\section*{Flux shadow of a conical tunnelling tip}

A tunnelling tip held over a growing surface intercepts part of the molecular beam. For a sharp cone touching the surface, the shadow is a wedge whose opening follows from two angles. A blunt tip has the same asymptotic wedge, with a displaced vertex and a rounded front. Both results are derived here, together with the dose lost at the centre of a scanned area.

\subsection*{Premises and coordinates}

The surface is the plane $z=0$, and the tip lies in $z\ge 0$ with its axis along the surface normal. The beam is collimated: all its atoms travel on parallel straight lines. The tip is opaque and neither reflects nor re-emits atoms. A surface point is shadowed if the straight line from it towards the source meets the tip. Grazing lines count as shadowed, which fixes the status of the shadow's edge.

The polar angle $\theta$ of the beam is measured from the surface normal, with $0\le\theta<\pi/2$. For $\theta>0$ the $x$ axis points along the horizontal projection of the direction to the source; for $\theta=0$ its direction is arbitrary. The unit vector towards the source is
\begin{equation}
\hat{\mathbf n}=(\sin\theta,\,0,\,\cos\theta).
\label{eq:n}
\end{equation}
The shadow therefore extends towards negative $x$. The cone has half-angle $\gamma$ between axis and wall, with $0<\gamma<\pi/2$, and is first taken as unbounded upwards. The length that suffices for a bounded region is derived below.

\subsection*{Sharp cone}

Let the apex be at $(0,0,d)$, with gap $d\ge 0$. At height $h\ge 0$ above the apex, the cone's cross-section is a disc of radius $h\tan\gamma$ centred on the axis. The line from the surface point $(x,y,0)$ along $\hat{\mathbf n}$ reaches this height at the horizontal position
\begin{equation}
\bigl(x+(d+h)\tan\theta,\;y\bigr).
\end{equation}
The point is thus shadowed if some $h\ge0$ satisfies
\begin{equation}
\bigl[x+(d+h)\tan\theta\bigr]^2+y^2\le h^2\tan^2\gamma .
\label{eq:disc}
\end{equation}
Introduce the distance downstream of the apex's projection along the beam,
\begin{equation}
s=-x-d\tan\theta ,
\label{eq:s}
\end{equation}
and write $T=\tan\theta$, $G=\tan\gamma$. The bracket in (\ref{eq:disc}) becomes $hT-s$. Expanding the square gives the condition
\begin{equation}
F(h)=(T^2-G^2)h^2-2sTh+s^2+y^2\le 0
\quad\mbox{for some } h\ge 0 .
\label{eq:F}
\end{equation}
The sign of $T^2-G^2$ separates three cases.

\paragraph{Beam more oblique than the wall, $\theta>\gamma$.}
The coefficient of $h^2$ is positive. If $s<0$, every term of $F$ is non-negative for $h\ge0$ and $s^2$ is positive, so the point is lit. If $s\ge0$, the minimum of $F$ lies at
\begin{equation}
h_{\rm m}=\frac{sT}{T^2-G^2}\ge0 ,
\label{eq:hm}
\end{equation}
and its value is
\begin{equation}
F(h_{\rm m})=s^2+y^2-\frac{s^2T^2}{T^2-G^2}
=y^2-\frac{s^2G^2}{T^2-G^2}.
\end{equation}
The shadow is consequently
\begin{equation}
s\ge0,\qquad |y|\le s\tan\omega,\qquad
\tan\omega=\frac{G}{\sqrt{T^2-G^2}} .
\label{eq:wedge}
\end{equation}
This is a wedge of half-angle $\omega$ about the downstream direction. With $\sin\omega=\tan\omega/\sqrt{1+\tan^2\omega}$ one obtains
\begin{equation}
\boxed{\;\sin\omega=\frac{\tan\gamma}{\tan\theta},\qquad \theta>\gamma\;}
\label{eq:main}
\end{equation}
where $\omega$ lies between $0$ and $\pi/2$. By (\ref{eq:s}), the gap moves the vertex to $x=-d\tan\theta$ and leaves the opening unchanged.

\paragraph{Beam parallel to a generator, $\theta=\gamma$.}
Here $F(h)=-2sTh+s^2+y^2$. For $s>0$ a sufficiently large $h$ makes $F$ negative. For $s<0$ it is positive at every $h\ge0$. For $s=0$ it equals $y^2$. The shadow is the half-plane $s>0$ together with the vertex $s=y=0$.

\paragraph{Beam steeper than the wall, $\theta<\gamma$.}
The coefficient of $h^2$ is negative, so $F$ becomes negative at large $h$ for every $s$ and $y$. The unbounded cone shadows the whole plane.

\paragraph{The point below the apex.}
For a touching cone, $d=0$, this point has $s=y=0$, and (\ref{eq:F}) reduces to $F(h)=(T^2-G^2)h^2$. For $\theta>\gamma$ this is positive at every $h>0$: the line to the source leaves the contact point without entering the cone, and the contact point is the vertex of the wedge. For $\theta\le\gamma$ it is non-positive at every $h>0$, so the contact point is shadowed. If $d>0$, the point below the apex has $s=-dT$. It is then lit for $\theta\ge\gamma$ and shadowed for $\theta<\gamma$.

\subsection*{The wedge as an envelope of discs}

Equation (\ref{eq:main}) also follows from a construction with projected cross-sections. Projected along the beam, the disc at height $h$ above the apex lands with its centre at distance $h\tan\theta$ downstream of the vertex. Its radius remains $h\tan\gamma$, because the projection shifts a horizontal disc without deforming it. A tangent drawn from the vertex to this circle makes an angle with the line of centres whose sine is the radius divided by the centre's distance:
\begin{equation}
\frac{h\tan\gamma}{h\tan\theta}=\frac{\tan\gamma}{\tan\theta}=\sin\omega .
\end{equation}
The height cancels, so all the circles share the same two tangents. The tangents exist when the vertex lies outside the circles, which is the condition $\theta>\gamma$.

The construction also shows how the opening depends on the beam. At fixed $\gamma$, the ratio $\tan\gamma/\tan\theta$ falls as $\theta$ increases. The wedge closes towards $\omega=0$ as $\theta\to\pi/2$ and opens towards the half-plane as $\theta$ approaches $\gamma$ from above.

\subsection*{Blunt tip as a union of balls}

A blunt tip is now modelled as a cone whose end is replaced by a spherical cap of radius $R$ that joins the wall tangentially. Its lowest point is at height $d$, so the centre of the cap's sphere is at height $d+R$. The continued walls meet at a virtual apex. A sphere of radius $R$ inscribed in a cone of half-angle $\gamma$ has its centre at distance $R/\sin\gamma$ from the apex, because the perpendicular from the centre to a generator has length $R$. The virtual apex is therefore at height
\begin{equation}
z_{\rm v}=d+R-\frac{R}{\sin\gamma},
\label{eq:zv}
\end{equation}
which may be negative.

This body is the union of all balls inscribed in the continued cone with radius $\rho\ge R$. To prove it, let $\zeta$ be the height above the virtual apex and $r$ the distance from the axis. A point belongs to the ball of radius $\rho$ if
\begin{equation}
\rho^2\left(\frac1{\sin^2\gamma}-1\right)
-\frac{2\zeta\rho}{\sin\gamma}+\zeta^2+r^2\le0 .
\label{eq:balls}
\end{equation}
The left side is a parabola in $\rho$ with its minimum at $\rho=\zeta\sin\gamma/\cos^2\gamma$ and minimum value $r^2-\zeta^2\tan^2\gamma$. Two ranges follow.
\begin{itemize}
\item For $\zeta\ge R\cos^2\gamma/\sin\gamma$ the minimum lies in the permitted range $\rho\ge R$. The union fills the cone's cross-section, $r\le\zeta\tan\gamma$.
\item For smaller $\zeta$ the left side increases throughout $\rho\ge R$. If any permitted ball contains the point, the ball with $\rho=R$ does.
\end{itemize}
The dividing height is that of the circle on which the sphere of radius $R$ touches the wall. The union is therefore the cone above this circle and the cap below it, as stated.

The ball of radius $\rho$ has its centre at height $c=z_{\rm v}+\rho/\sin\gamma$. Its lowest point is at height
\begin{equation}
c-\rho=d+(\rho-R)\left(\frac1{\sin\gamma}-1\right)\ge d ,
\end{equation}
so all the balls lie above the surface. A line through a surface point that meets a ball therefore meets it on the source side.

\subsection*{Shadow of the blunt tip}

The vector from the surface point $(x,y,0)$ to the ball's centre is $(-x,-y,c)$. Its component along $\hat{\mathbf n}$ is $c\cos\theta-x\sin\theta$. Subtracting the square of this component from the squared length gives the squared distance between the centre and the line:
\begin{equation}
x^2+y^2+c^2-(c\cos\theta-x\sin\theta)^2
=(x\cos\theta+c\sin\theta)^2+y^2 .
\end{equation}
The line meets the ball if this does not exceed $\rho^2$. Now measure $s$ from the projection of the virtual apex, and define $k$:
\begin{equation}
s=-x-z_{\rm v}\tan\theta,\qquad k=\frac{\sin\theta}{\sin\gamma}.
\label{eq:sk}
\end{equation}
Then $x\cos\theta+c\sin\theta=k\rho-s\cos\theta$, and the point is shadowed if some $\rho\ge R$ satisfies
\begin{equation}
(k^2-1)\rho^2-2ks\rho\cos\theta+s^2\cos^2\theta+y^2\le0 .
\label{eq:P}
\end{equation}
Let $\theta>\gamma$, so that $k>1$. The left side has its minimum at
\begin{equation}
\rho_{\rm m}(s)=\frac{ks\cos\theta}{k^2-1},
\label{eq:rhom}
\end{equation}
with minimum value $y^2-s^2\cos^2\theta/(k^2-1)$. The factor multiplying $s^2$ is $\tan^2\omega$, since
\begin{equation}
\frac{\cos^2\theta}{k^2-1}
=\frac{\sin^2\gamma\cos^2\theta}{\sin^2\theta-\sin^2\gamma}
=\frac{G^2}{T^2-G^2}.
\end{equation}
The last equality follows on division of numerator and denominator by $\cos^2\gamma\cos^2\theta$, with $\sin^2\theta-\sin^2\gamma=\sin^2\theta\cos^2\gamma-\cos^2\theta\sin^2\gamma$.

If $\rho_{\rm m}(s)\ge R$, the minimum is permitted and the shadow has the full width of the wedge. Otherwise the left side of (\ref{eq:P}) increases for $\rho\ge R$, and the ball with $\rho=R$ decides. The half-width $w(s)$ of the shadow is thus
\begin{equation}
w(s)=\left\{
\begin{array}{ll}
\sqrt{R^2-(kR-s\cos\theta)^2}, & s_{\rm f}\le s\le s_{\rm t},\\[4pt]
s\tan\omega, & s\ge s_{\rm t},
\end{array}\right.
\label{eq:w}
\end{equation}
with the front and the tangency at
\begin{equation}
s_{\rm f}=\frac{(k-1)R}{\cos\theta},\qquad
s_{\rm t}=\frac{(k^2-1)R}{k\cos\theta}.
\label{eq:sfst}
\end{equation}
The front is an arc of an ellipse. It joins the straight edges at $s_{\rm t}$, where both expressions give $w=R\sqrt{k^2-1}/k$. The straight edges have the half-angle of (\ref{eq:main}), whatever $R$ and $d$.

Inserting $s_{\rm f}$ into (\ref{eq:sk}) and using (\ref{eq:zv}) places the front at
\begin{equation}
x_{\rm f}=\frac{R}{\cos\theta}-(d+R)\tan\theta .
\label{eq:xf}
\end{equation}
For $\theta>\gamma$ the point below the tip, $x=y=0$, is shadowed if $x_{\rm f}\ge0$, that is, if
\begin{equation}
\sin\theta\le\frac{R}{R+d}.
\label{eq:below}
\end{equation}
A blunt tip can therefore shadow the point below it at beam angles for which a sharp cone leaves that point lit.

\subsection*{Dose at the centre of a scanned square}

Let the tip scan a square of side $2a$, with sides parallel to $x$ and $y$, at constant gap $d$. It spends equal times over equal areas, and the deposition lasts a whole number of frames at constant flux. Consider the surface point at the centre of the square. When the tip stands at horizontal position $\mathbf q$ relative to this point, the point has position $-\mathbf q$ relative to the tip. It is shadowed if $-\mathbf q$ lies in the shadow region derived above. The square is unchanged by $\mathbf q\to-\mathbf q$. The shadowed fraction of the time is therefore
\begin{equation}
f=\frac{A}{4a^2},
\label{eq:f}
\end{equation}
where $A$ is the area of that part of the shadow which lies in a square of side $2a$ centred below the tip.

The downstream side of this square, $x=-a$, corresponds to
\begin{equation}
s_{\rm a}=a-z_{\rm v}\tan\theta .
\label{eq:sa}
\end{equation}
Assume $s_{\rm a}\ge s_{\rm t}$, $x_{\rm f}\le a$ and $s_{\rm a}\tan\omega\le a$. Since $w(s)$ increases with $s$ on both branches of (\ref{eq:w}), the last condition keeps the shadow between the lateral sides. Then
\begin{equation}
A=2\int_{s_{\rm f}}^{s_{\rm a}}w(s)\,ds .
\end{equation}
On the curved part put $v=k-s\cos\theta/R$, which runs from $1$ at the front to $1/k$ at the tangency. Its contribution is
\begin{equation}
\frac{2R^2}{\cos\theta}\int_{1/k}^{1}\sqrt{1-v^2}\,dv
=\frac{R^2}{\cos\theta}\left[\arccos\frac1k-\frac{\sqrt{k^2-1}}{k^2}\right].
\end{equation}
The straight part contributes $(s_{\rm a}^2-s_{\rm t}^2)\tan\omega$. With $\tan\omega=\cos\theta/\sqrt{k^2-1}$, its lower limit gives
\begin{equation}
s_{\rm t}^2\tan\omega=\frac{R^2}{\cos\theta}\,\frac{(k^2-1)^{3/2}}{k^2}.
\end{equation}
The two terms with $k^2$ in the denominator combine to $\sqrt{k^2-1}$. Defining $\beta=\arccos(1/k)$, so that $\tan\beta=\sqrt{k^2-1}$, one finds
\begin{equation}
A=s_{\rm a}^2\tan\omega-\frac{R^2}{\cos\theta}\,(\tan\beta-\beta).
\label{eq:A}
\end{equation}
The first term is the area of the complete wedge up to $s_{\rm a}$; the second removes the piece between its vertex and the rounded front.

Let $J$ be the number of beam atoms crossing unit area normal to the beam per unit time. In time $t$ an unshadowed surface receives the dose $N_0=Jt\cos\theta$ per unit surface area. The centre of the scanned square receives
\begin{equation}
N=N_0(1-f).
\label{eq:N}
\end{equation}
For a sharp touching cone, $R=d=0$, equations (\ref{eq:f}) and (\ref{eq:A}) reduce to $f=\frac14\tan\omega$, provided $\tan\omega\le1$.

\paragraph{Sufficient tip length.}
For a shadowed point at $s\le s_{\rm a}$, a ball of radius $R$ or $\rho_{\rm m}(s)$ blocks the beam. Since $\rho_{\rm m}$ increases with $s$ and $\rho_{\rm m}(s_{\rm a})\ge R$, balls up to radius $\rho_{\rm m}(s_{\rm a})$ suffice. The highest point of the largest one is at
\begin{equation}
H=z_{\rm v}+\rho_{\rm m}(s_{\rm a})\left(1+\frac1{\sin\gamma}\right).
\label{eq:H}
\end{equation}
A tip that keeps the model shape up to height $H$, and lies inside the continued cone above it, casts the calculated shadow within the square.

\subsection*{Numerical illustration: indium dose under a tungsten tip}

Consider InAs growth on GaAs(001) with a blunt tungsten tip scanning during deposition. The indium beam arrives at $\theta=$ 55 degrees from the normal, and the scanned square has a side of 1000 nm. The model tip has an assumed half-angle $\gamma=$ 15 degrees, an assumed cap radius $R=$ 50 nm and an assumed gap $d=$ 1 nm. One monolayer of indium is defined here as one atom per $(1\times1)$ surface cell of GaAs(001). The unshadowed dose is $N_0=$ 1.5 monolayers. The calculation concerns impinging indium, so neither the arsenic beam nor surface diffusion enters.

The beam is more oblique than the wall. Equation (\ref{eq:main}) gives a wedge half-angle $\omega=$ 10.8 degrees. The virtual apex lies at $z_{\rm v}=$ −142 nm, below the surface. By (\ref{eq:xf}), the front of the shadow is at $x_{\rm f}=$ 14.3 nm, on the source side of the tip, so the point below the tip is shadowed.

The downstream side of the square is at $s_{\rm a}=$ 703 nm, beyond the tangency at $s_{\rm t}=$ 248 nm. The half-width there, 134 nm, is smaller than half the side of the square, and the conditions for (\ref{eq:A}) are met. The model shape must extend to $H=$ 546 nm to satisfy the length condition (\ref{eq:H}).

Equations (\ref{eq:A}) and (\ref{eq:f}) give $A=$ 8.68 × 10⁴ nm$^2$ and $f=$ 0.0868. The indium dose at the centre of the scanned square is therefore
\begin{equation}
N=N_0(1-f)=1.37\ \mbox{monolayers}.
\end{equation}
A sharp touching cone with the same half-angle would give the smaller shadowed fraction $f=$ 0.0478 and a dose of 1.43 monolayers. In this model the rounded end thus increases the indium loss, although it leaves the wedge angle unchanged.

The shadowed fraction $f$ at the centre of the scanned square is plotted against the beam angle $\theta$ for cap radii of 50 nm and 25 nm and for the sharp touching cone, with the half-angle $\gamma=$ 15 degrees and the side of 1000 nm held fixed, and a gap of 1 nm under the blunt tips. All three curves fall as the beam becomes more oblique, and the larger cap radius gives the larger fraction throughout. The ratio of the blunt tip's fraction to that of the sharp cone grows with $\theta$, so the rounded end matters most, in relative terms, for an oblique beam.

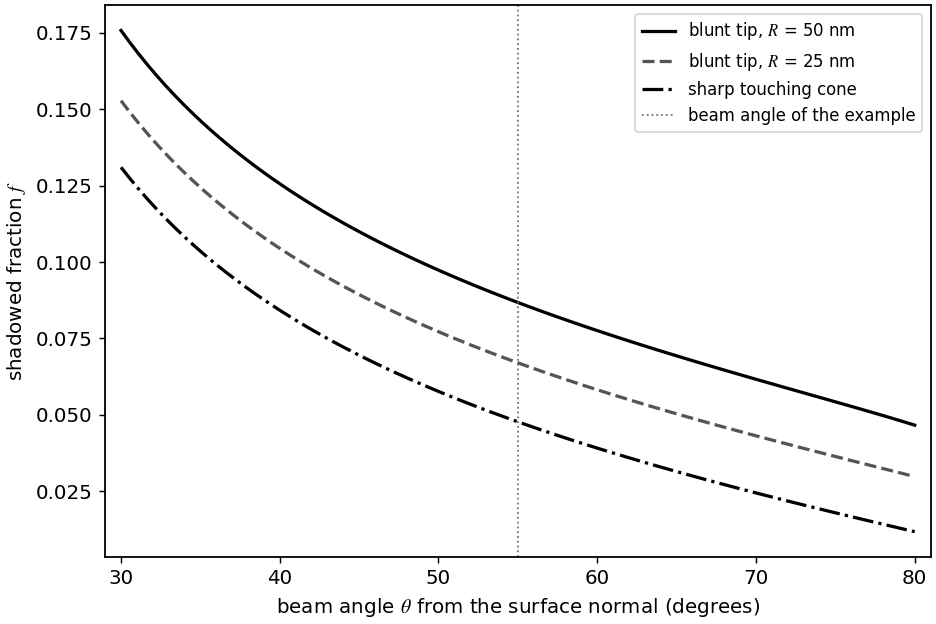

